Dear colleague,

A gallium nitride transistor without a body diode carries reverse current through its gated channel, and its reverse voltage depends on the gate bias at which you hold it off. In the saturated reverse regime of the square-law model this voltage is
\begin{equation}
V_{SD}=V_{th}-V_{GS}+\sqrt{\frac{2I}{K}}+I R_D .
\label{eq:result}
\end{equation}
Here $V_{SD}=V_S-V_D$ is the source-to-drain voltage, and $I>0$ is the conventional current that enters at the source terminal and leaves at the drain terminal. $V_{th}$ is the threshold, $K$ the transconductance parameter and $R_D$ the access resistance at the drain terminal. I derive the formula below, together with the condition for saturation, and then evaluate it for your gate bias.

\section*{Premises and conventions}

All potentials are measured from the source terminal, so $V_S=0$, the gate is at $V_{GS}$ and the drain terminal is at $-V_{SD}$. The coordinate $x$ runs under the gate from the source-side edge, $x=0$, to the drain-side edge, $x=L$. The channel potential is $V(x)$. The premises are these.

\begin{enumerate}
\item The state is steady, the gate draws no current, and no conducting path lies parallel to the channel. The same current $I$ therefore passes through the source access region, the channel and the drain access region.
\item The access regions are ohmic, with resistances $R_S$ on the source side and $R_D$ on the drain side, contacts included. The two may differ.
\item The gate has the same capacitance per area $C$ and the same threshold $V_{th}$ along its whole length. With the local overdrive
\begin{equation}
u(x)=V_{GS}-V_{th}-V(x),
\label{eq:u}
\end{equation}
the mobile electron charge per area has magnitude $C\,u$ where $u>0$, and it is zero where $u\le 0$.
\item Electrons move by drift with a constant mobility $\mu$ in a channel of width $W$.
\item If the overdrive at the source-side edge is negative, the part of the channel without mobile charge is assigned zero length. It takes up whatever voltage is left over, and the conducting part keeps the length $L$.
\item $V_{th}$, $K$, $R_S$ and $R_D$ do not change with bias or current.
\end{enumerate}

Premise 3 is what permits source and drain to be exchanged: the gated part of the device has no preferred end. The threshold that counts in reverse is then the gate-to-drain threshold, and it equals the gate-to-source threshold of forward operation.

\section*{The current through the channel}

The current flows towards $+x$, along the electric field $-dV/dx$. In the conducting part its magnitude is width times charge per area times mobility times field:
\begin{equation}
I=W\mu C\,u\left(-\frac{dV}{dx}\right)=W\mu C\,u\,\frac{du}{dx}.
\label{eq:drift}
\end{equation}
The second form follows from (\ref{eq:u}), since $V_{GS}$ and $V_{th}$ do not depend on $x$ and hence $du/dx=-dV/dx$. As $I$ and $u$ are positive, $du/dx$ is positive too. The overdrive grows towards the drain, so the drain end supplies the electrons and acts as the source of the exchanged transistor.

Write $u_S$ and $u_D$ for the overdrives at the two edges of the gate. There are two cases.

\emph{Saturated case, $u_S\le 0$.} By premise 5 the conducting part starts with $u=0$ and ends with $u=u_D$ after the length $L$. Because $I$ is the same at every $x$, integration of (\ref{eq:drift}) gives
\begin{equation}
I L=W\mu C\int_0^{u_D}u\,du=\frac{W\mu C}{2}\,u_D^2 .
\end{equation}
With the definition
\begin{equation}
K=\frac{W\mu C}{L}
\end{equation}
this becomes the square law
\begin{equation}
I=\frac{K}{2}\,u_D^2 .
\label{eq:square}
\end{equation}
Integration up to an intermediate point gives the profile $u(x)=u_D\sqrt{x/L}$. Put back into (\ref{eq:drift}), it yields $W\mu C\,u_D^2/(2L)$ at every $x$, which is the current (\ref{eq:square}).

\emph{Unsaturated case, $u_S>0$.} The whole channel now holds mobile charge, and the lower limit of the integral is $u_S$:
\begin{equation}
I=\frac{K}{2}\left(u_D^2-u_S^2\right).
\label{eq:linear}
\end{equation}
The two expressions agree at $u_S=0$.

\section*{From the channel to the terminals}

The current flows from the source terminal into the channel, so the potential falls by $IR_S$ on the way. It then flows from the channel to the drain terminal, so the drain-side edge lies above that terminal by $IR_D$:
\begin{equation}
V(\text{source edge})=-IR_S,\qquad V(\text{drain edge})=-V_{SD}+IR_D .
\end{equation}
Insertion into (\ref{eq:u}) gives
\begin{align}
u_S&=V_{GS}-V_{th}+IR_S, \label{eq:us}\\
u_D&=V_{GS}-V_{th}+V_{SD}-IR_D. \label{eq:ud}
\end{align}

In the saturated case (\ref{eq:square}) has the roots $u_D=\pm\sqrt{2I/K}$. The drain edge must hold mobile charge to carry a current, so premise 3 selects the positive root:
\begin{equation}
V_{GS}-V_{th}+V_{SD}-IR_D=\sqrt{\frac{2I}{K}} .
\end{equation}
Solving for $V_{SD}$ gives (\ref{eq:result}).

The condition $u_S\le0$ reads, by (\ref{eq:us}),
\begin{equation}
I R_S\le V_{th}-V_{GS}.
\label{eq:condition}
\end{equation}
You can check it from the gate bias and the current, before $V_{SD}$ is known. A more negative gate bias raises the right-hand side and so extends the range of currents for which (\ref{eq:result}) holds.

If (\ref{eq:condition}) is violated, (\ref{eq:linear}) applies. Its positive root is $u_D=\sqrt{2I/K+u_S^2}$, and (\ref{eq:ud}) then gives
\begin{equation}
V_{SD}=V_{th}-V_{GS}+IR_D+\sqrt{\frac{2I}{K}+\left(V_{GS}-V_{th}+IR_S\right)^2}.
\end{equation}
Here $R_S$ enters the terminal voltage. In the saturated case it does not: the section without mobile charge takes up the difference, and $R_S$ appears in the condition (\ref{eq:condition}) alone.

\section*{What the formula says about your measurement}

\emph{Onset.} Let the gate be below threshold, $V_{GS}<V_{th}$. A reverse current needs $u_D>0$, which by (\ref{eq:ud}) means $V_{SD}>V_{th}-V_{GS}+IR_D$. For $V_{SD}\le V_{th}-V_{GS}$ the model therefore carries no reverse current. The onset voltage is $V_{th}-V_{GS}$, and no junction voltage enters it.

\emph{Gate bias.} Compare two measurements at the same current, one with the gate at $0$ and one with the gate at $-B$, where $B>0$. If $IR_S\le V_{th}$, condition (\ref{eq:condition}) holds for both, and (\ref{eq:result}) gives
\begin{equation}
V_{SD}(I,-B)-V_{SD}(I,0)=B .
\label{eq:shift}
\end{equation}
The negative bias adds to the drop volt for volt. The reason is visible in the gate-to-drain voltage,
\begin{equation}
V_{GD}=V_{GS}+V_{SD}=V_{th}+\sqrt{\frac{2I}{K}}+IR_D ,
\end{equation}
which is fixed by the current. When you lower the gate by $B$, the drain terminal must follow it down by $B$.

\emph{Slope.} At fixed gate bias the derivative of (\ref{eq:result}) is
\begin{equation}
\frac{dV_{SD}}{dI}=R_D+\frac{1}{\sqrt{2KI}} .
\label{eq:slope}
\end{equation}
The gate bias is absent from it, so saturated curves taken at different gate biases are shifted copies of one another along the voltage axis.

\emph{Current at a given voltage.} If you impose the voltage instead, set $v=V_{SD}-V_{th}+V_{GS}>0$ and $s=\sqrt{I}$. Equation (\ref{eq:result}) becomes
\begin{equation}
R_D s^2+\sqrt{\frac{2}{K}}\,s-v=0 .
\end{equation}
For $R_D>0$ the product of the roots is $-v/R_D<0$, so there is one positive root. Written with the square root in the denominator, it is
\begin{equation}
s=\frac{2v}{\sqrt{2/K}+\sqrt{2/K+4R_Dv}} .
\end{equation}
Squaring, and multiplying numerator and denominator by $K/2$, gives
\begin{equation}
I=\frac{2Kv^2}{\left(1+\sqrt{1+2KR_Dv}\right)^2}.
\end{equation}
For $R_D\to0$ this returns $I=Kv^2/2$. The current found in this way must still satisfy (\ref{eq:condition}).

\emph{Heat.} Since the gate draws no current, the electrical power delivered to the transistor in the steady state is
\begin{equation}
P=I\,V_{SD}.
\end{equation}
By (\ref{eq:shift}), a gate held at $-B$ instead of $0$ costs the additional power $IB$ for as long as the reverse current flows.

\section*{The transistor held off at $-3$ V}

Take a model transistor with the gate held at $V_{GS}=-3$ V and a reverse current of 10 A. Its assumed parameters are $V_{th}=1.5$ V, $K=16$ A/V$^2$, $R_D=0.03$ $\Omega$ and $R_S=0.01$ $\Omega$. The results below belong to this model.

First the condition (\ref{eq:condition}): $IR_S$ is 0.10 V, which is less than $V_{th}-V_{GS}=4.50$ V. The channel is saturated, and (\ref{eq:result}) gives, term by term,
\begin{equation}
V_{SD}=\left(1.50+3.00+1.12+0.30\right)\ \text{V}=5.92\ \text{V}.
\end{equation}

With the gate of the same transistor at 0, $IR_S$ is also less than $V_{th}$, so the same formula applies and gives 2.92 V. The difference is the 3.00 V of gate bias. The dissipated power is 59.2 W at the negative bias and 29.2 W at zero bias, so holding the gate at $-3$ V costs an additional 30 W during reverse conduction.

The two curves of $V_{SD}$ stay 3.00 V apart at every current. They show (\ref{eq:result}) on a logarithmic current axis for the gate at $-3$ V and at 0, with $V_{th}=1.5$ V, $K=16$ A/V$^2$ and $R_D=0.03$ $\Omega$ held fixed. Towards small currents each curve levels off at its onset voltage $V_{th}-V_{GS}$, marked by a horizontal line.

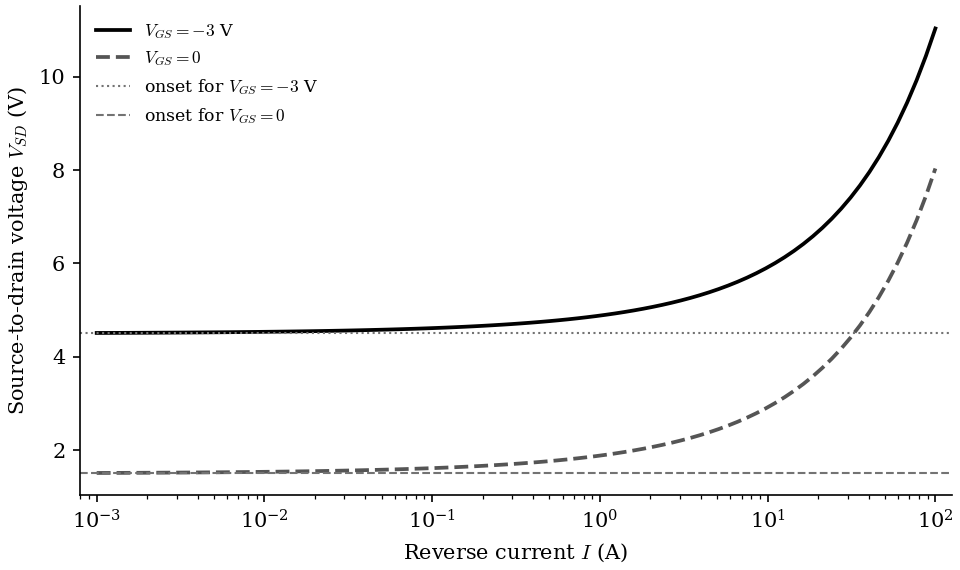

